# Appendix: Metal-gate image screening of remote oxide charge

A fixed charge in a gate oxide scatters channel carriers through the lateral variation of its potential in the channel plane. This appendix derives the Fourier components of that potential when a metal gate lies above the charge, then its form in real space, and finally the factor by which the gate changes the momentum relaxation rate.

## Premises and conventions

The $z$ axis is normal to the layers, and $\mathbf r$ denotes the position parallel to them.

1. The channel is the plane $z=0$. A point charge $Q$ lies at $\mathbf r=0$, $z=d$. The gate surface is the plane $z=d+h$. Thus $d>0$ is the distance from charge to channel, and $h>0$ is the distance from charge to gate.
2. The whole space $z<d+h$, oxide and semiconductor alike, is a linear dielectric with one absolute permittivity $\varepsilon$.
3. The gate is an ideal metal held at a fixed potential.
4. The mobile carriers of the semiconductor do not rearrange in response to $Q$. The potential obtained is therefore the one before screening by the channel carriers.
5. The electrostatics is static, in SI units.

Let $\phi(\mathbf r,z)$ be the change of potential caused by adding $Q$. By linearity, the potentials due to the gate bias, the work function and all other fixed charges drop out of this change. Since the gate potential is fixed, $\phi=0$ at $z=d+h$.

The lateral Fourier transform and its inverse are

$$
\phi(\mathbf q,z)=\int d^2r\,e^{-i\mathbf q\cdot\mathbf r}\phi(\mathbf r,z),\qquad
\phi(\mathbf r,z)=\int\frac{d^2q}{(2\pi)^2}\,e^{i\mathbf q\cdot\mathbf r}\phi(\mathbf q,z).
\tag{1}
$$

A Fourier component thus has the unit of potential times area. The problem is symmetric under rotation about the $z$ axis, so $\phi(\mathbf q,z)$ depends on $\mathbf q$ through $q=|\mathbf q|$. The channel component is written $\phi(q)\equiv\phi(q,z=0)$.

## Solution of the Poisson equation

In the dielectric, the Poisson equation reads

$$
\varepsilon\nabla^2\phi(\mathbf r,z)=-Q\,\delta^2(\mathbf r)\,\delta(z-d).
$$

Under the transform (1), the lateral part of the Laplacian becomes multiplication by $-q^2$, and $\delta^2(\mathbf r)$ becomes 1. Hence

$$
\frac{d^2\phi}{dz^2}-q^2\phi=-\frac{Q}{\varepsilon}\,\delta(z-d),\qquad z<d+h.
\tag{2}
$$

Take $q>0$ first. Below the charge, the general solution is a combination of $e^{qz}$ and $e^{-qz}$. The second function grows without bound as $z\to-\infty$, so boundedness removes it. Between charge and gate, the general solution is a combination of $\sinh[q(d+h-z)]$ and $\cosh[q(d+h-z)]$. The condition $\phi=0$ at the gate removes the hyperbolic cosine. Therefore

$$
\phi(q,z)=
\begin{cases}
A\,e^{qz}, & z<d,\\
B\,\sinh[q(d+h-z)], & d<z<d+h.
\end{cases}
\tag{3}
$$

Two conditions at $z=d$ fix $A$ and $B$. The potential is continuous, because a jump would put a derivative of a delta function into $d^2\phi/dz^2$, and equation (2) has no such term. This gives

$$
A\,e^{qd}=B\sinh(qh).
\tag{4}
$$

Integration of (2) across an interval that shrinks onto $z=d$ gives the jump of the slope. The term $q^2\phi$ is bounded and contributes nothing in this limit, so

$$
\left.\frac{d\phi}{dz}\right|_{d^+}-\left.\frac{d\phi}{dz}\right|_{d^-}=-\frac{Q}{\varepsilon}.
$$

With the derivatives of (3), this becomes

$$
qB\cosh(qh)+qA\,e^{qd}=\frac{Q}{\varepsilon}.
\tag{5}
$$

Insert (4) into (5) and use $\cosh x+\sinh x=e^x$:

$$
qB\,e^{qh}=\frac{Q}{\varepsilon}
\quad\Longrightarrow\quad
B=\frac{Q}{\varepsilon q}\,e^{-qh}.
\tag{6}
$$

Equation (4) then yields

$$
A=\frac{Q}{\varepsilon q}\,e^{-qd}e^{-qh}\sinh(qh)
=\frac{Q}{2\varepsilon q}\,e^{-qd}\left(1-e^{-2qh}\right).
$$

At $z=0$, the first line of (3) equals $A$. The channel component is therefore

$$
\boxed{\;\phi(q)=\frac{Q}{2\varepsilon q}\,e^{-qd}\left(1-e^{-2qh}\right)\;}
\tag{7}
$$

At fixed $q>0$, the limit $h\to\infty$ removes the gate and leaves

$$
\phi_0(q)=\frac{Q}{2\varepsilon q}\,e^{-qd}.
\tag{8}
$$

The gate thus multiplies each component by $1-e^{-2qh}$. This factor depends on the distance from charge to gate, and not on the distance from charge to channel.

## Charge on the gate

The second term of (7) can be traced to the charge induced on the metal. The normal displacement just below the gate is

$$
D_z=-\varepsilon\left.\frac{d\phi}{dz}\right|_{d+h}=\varepsilon qB=Q\,e^{-qh}.
$$

The field inside the metal vanishes, and the outward normal of the metal surface points along $-z$. The Fourier component of the induced surface charge is therefore

$$
\sigma(q)=-Q\,e^{-qh}.
\tag{9}
$$

By (8), a charge component at distance $a$ from a plane in a uniform medium contributes its amplitude times $e^{-qa}/(2\varepsilon q)$. The gate surface is at distance $d+h$ from the channel. Its contribution there is

$$
-\frac{Q\,e^{-qh}}{2\varepsilon q}\,e^{-q(d+h)}
=-\frac{Q}{2\varepsilon q}\,e^{-q(d+2h)},
$$

which is the second term of (7). The same term results from an image charge $-Q$ at $z=d+2h$. As $q\to0$, $\sigma(q)\to-Q$: the total charge induced on the gate is equal and opposite to the oxide charge.

## Long-wavelength limit

Equation (7) can be written as an integral without a denominator:

$$
\phi(q)=\frac{Q}{2\varepsilon}\int_d^{d+2h}e^{-qs}\,ds.
\tag{10}
$$

At $q=0$, the integrand is 1 and the interval has length $2h$. Hence

$$
\boxed{\;\lim_{q\to0}\phi(q)=\frac{Qh}{\varepsilon}\;}
\tag{11}
$$

For every $s>0$, the integrand of (10) falls as $q$ rises. The magnitude of $\phi(q)$ therefore decreases steadily with $q$, and (11) is its largest value. Expansion of the integrand to first order gives

$$
\phi(q)=\frac{Qh}{\varepsilon}\left[1-q(d+h)+O(q^2)\right].
\tag{12}
$$

The limit also follows directly from (2) at $q=0$. The bounded solution below the charge is then a constant $C$. Between charge and gate, the solution that vanishes at the gate is $E(d+h-z)$ with a constant $E$. Continuity requires $C=Eh$, and the slope condition requires $E=Q/\varepsilon$. Thus $C=Qh/\varepsilon$, in agreement with (11). The distance $d$ is absent because the laterally averaged field is confined to the space between charge and gate.

Without the gate, (8) grows as $1/q$ when $q\to0$. The image charge removes this divergence, since the two terms of (7) have equal and opposite $1/q$ parts.

## Potential in real space

For a function of $q$ alone, the angular part of the inverse transform gives the Bessel function $J_0$:

$$
\phi(r)=\frac{1}{2\pi}\int_0^\infty q\,J_0(qr)\,\phi(q)\,dq.
$$

For $a>0$, the integral needed follows from the angular representation of $J_0$:

$$
\int_0^\infty e^{-qa}J_0(qr)\,dq
=\frac{1}{2\pi}\int_0^{2\pi}\frac{d\alpha}{a-ir\cos\alpha}
=\frac{1}{\sqrt{r^2+a^2}}.
$$

Apply it to the terms of (7) with $a=d$ and $a=d+2h$, and define $R_1=\sqrt{r^2+d^2}$ and $R_2=\sqrt{r^2+(d+2h)^2}$. The channel potential is

$$
\phi(r)=\frac{Q}{4\pi\varepsilon}\left(\frac1{R_1}-\frac1{R_2}\right)
=\frac{Q}{4\pi\varepsilon}\,\frac{4h(d+h)}{R_1R_2(R_1+R_2)}.
\tag{13}
$$

The second form uses $R_2^2-R_1^2=4h(d+h)$. At large $r$, both $R_1$ and $R_2$ approach $r$, so

$$
\phi(r)\to\frac{Q\,h(d+h)}{2\pi\varepsilon r^3}.
$$

This decay makes the area integral of $\phi(r)$ converge. Its value is

$$
\int d^2r\,\phi(r)=\frac{Q}{2\varepsilon}\Big[R_1-R_2\Big]_{r=0}^{r\to\infty}
=\frac{Q}{2\varepsilon}\left[0-(d-d-2h)\right]=\frac{Qh}{\varepsilon}.
$$

By (1), this integral is the component at $q=0$, which confirms (11) in real space.

## Momentum relaxation rate

The effect on carrier scattering requires further premises. The carriers form a two-dimensional gas in the plane $z=0$, with plane-wave states and an isotropic parabolic band of mass $m$. Charges of equal value $Q$ lie in the plane $z=d$ with areal density $n_i$, at independent and uniformly distributed lateral positions. Scattering is elastic, preserves spin and valley, and follows Fermi's golden rule.

Let the normalisation area be $S$, with periodic boundary conditions. It contains $n_iS$ charges at positions $\mathbf R_j$. A carrier of charge $\pm e$ scatters from $\mathbf k$ to $\mathbf k'=\mathbf k+\mathbf q$ with the matrix element

$$
M=\pm\frac{e\,\phi(q)}{S}\sum_j e^{-i\mathbf q\cdot\mathbf R_j}.
$$

In the average of $|M|^2$ over positions, the cross terms vanish for $\mathbf q\ne0$, because each independent phase averages to zero. The diagonal terms remain:

$$
\langle|M|^2\rangle=\frac{n_i e^2\phi(q)^2}{S}.
$$

A deflection by the angle $\theta$ removes the fraction $1-\cos\theta$ of the initial momentum component along $\mathbf k$. The momentum relaxation rate is the sum of the transition rates with this weight:

$$
\frac1\tau=\frac{2\pi}{\hbar}\,n_ie^2\int\frac{d^2k'}{(2\pi)^2}\,\phi(q)^2(1-\cos\theta)\,
\delta\!\left(\frac{\hbar^2k'^2}{2m}-\frac{\hbar^2k^2}{2m}\right).
$$

The radial integral over the delta function gives $m/\hbar^2$ and sets $k'=k$. The integrand is even in $\theta$, so

$$
\frac1\tau=\frac{m n_i e^2}{\pi\hbar^3}\int_0^\pi(1-\cos\theta)\,\phi(q)^2\,d\theta,
\qquad q=2k\sin\frac\theta2.
\tag{14}
$$

Now $1-\cos\theta=2\sin^2(\theta/2)=q^2/(2k^2)$. This factor cancels the $1/q^2$ in $\phi(q)^2$:

$$
\frac1\tau=\frac{m n_i e^2Q^2}{8\pi\hbar^3\varepsilon^2k^2}
\int_0^\pi e^{-2qd}\left(1-e^{-2qh}\right)^2d\theta.
$$

Define the angular average

$$
F(x)=\frac2\pi\int_0^{\pi/2}e^{-x\sin u}\,du.
\tag{15}
$$

With $\theta=2u$, the integral of $e^{-2qa}$ over $0<\theta<\pi$ is $\pi F(4ka)$. Expansion of the square then gives

$$
\frac1\tau=\frac{m n_i e^2Q^2}{8\hbar^3\varepsilon^2k^2}
\left[F(4kd)-2F(4k(d+h))+F(4k(d+2h))\right].
\tag{16}
$$

As $x\to\infty$, $F(x)\to0$, because the integrand in (15) is bounded by 1 and tends to zero for every $u>0$. The rate $1/\tau_0$ without a gate therefore has $F(4kd)$ in place of the bracket. The ratio of the two rates is

$$
\rho(k)=\frac{\tau_0}{\tau}
=1-\frac{2F(4k(d+h))-F(4k(d+2h))}{F(4kd)}.
\tag{17}
$$

The mass, the charge density, the value of $Q$ and the permittivity cancel. The ratio lies between 0 and 1, since the gate multiplies the positive integrand by $(1-e^{-2qh})^2$, which lies between 0 and 1 for $q>0$.

For $k\to0$, every $q$ in (14) tends to zero and $\phi(q)$ may be replaced by its limit (11). The angular integral of $1-\cos\theta$ is $\pi$, so

$$
\frac1\tau\to\frac{m n_i e^2Q^2h^2}{\hbar^3\varepsilon^2},
\qquad
\rho(k)\to8k^2h^2.
\tag{18}
$$

Within these premises, the rate without a gate diverges as $1/k^2$, while the rate with a gate stays finite.

## Numerical illustration: a charge between Ge and an Al gate

A single charge $Q=+e$ lies $d=$ 2 nm from the Ge surface and $h=$ 5 nm from an Al gate. The channel plane is placed at the Ge surface, and the Al is treated as the ideal metal of premise 3. The uniform model assigns the static dielectric constant of Ge at 300 K, 16.2 (compiled value, Ioffe Institute), to the oxide as well; this equality is an assumption. The carrier wave number is assumed to be $k=$ 0.1 nm⁻¹.

Equation (11) gives the long-wavelength limit $Qh/\varepsilon=$ 5.58 V nm². Elastic scattering at this $k$ involves wave numbers up to $2k$. Equations (7) and (8) give the following components in that range.

| $q$ (nm⁻¹) | $\phi(q)$ with gate (V nm²) | $\phi_0(q)$ without gate (V nm²) | $\phi/\phi_0$ |
|---:|---:|---:|---:|
| 0.0500 | 3.98 | 10.1 | 0.393 |
| 0.100 | 2.89 | 4.57 | 0.632 |
| 0.200 | 1.62 | 1.87 | 0.865 |

For a sheet of such charges that meets the premises of the scattering calculation, the three averages are $F(4kd)=$ 0.620, $F(4k(d+h))=$ 0.249 and $F(4k(d+2h))=$ 0.140. Equation (17) then gives $\rho=$ 0.423. In this model, the gate lowers the momentum relaxation rate at the assumed wave number to 42.3 percent of its value without a gate, and lengthens the relaxation time by a factor of 2.37.

The step from the full ratio (17) to its small-$k$ limit (18) is plotted against the carrier wave number, with $d=$ 2 nm and $h=$ 5 nm held fixed. The two curves merge towards small $k$, where the gate suppresses the relaxation rate most strongly. As $k$ grows, the full ratio falls increasingly below $8k^2h^2$ and remains less than 1, while the limiting form rises past 1.

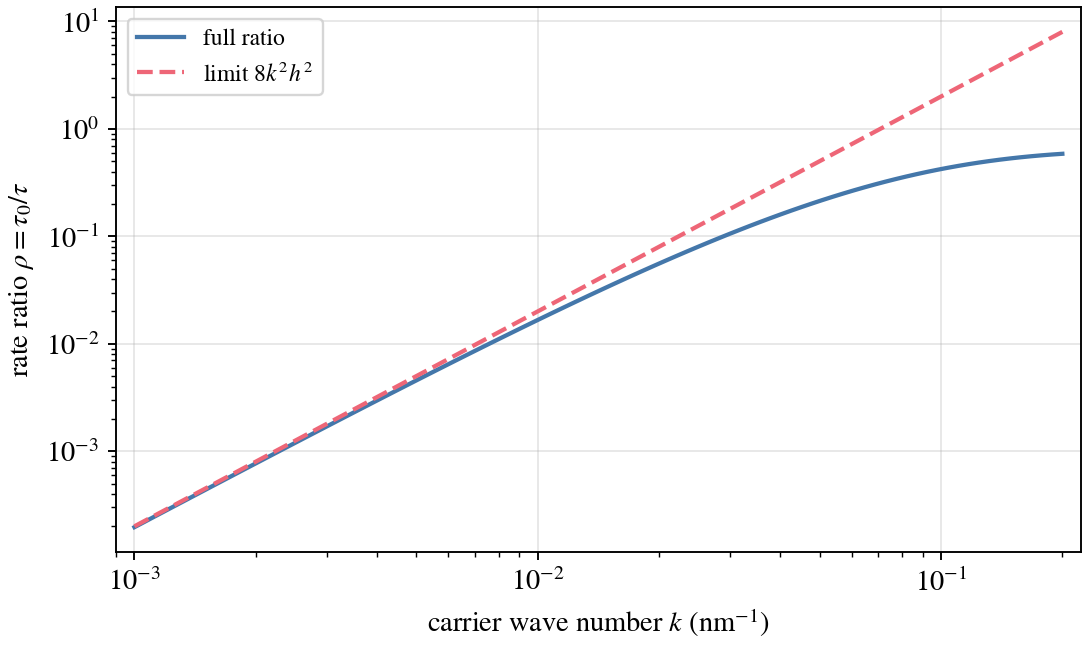

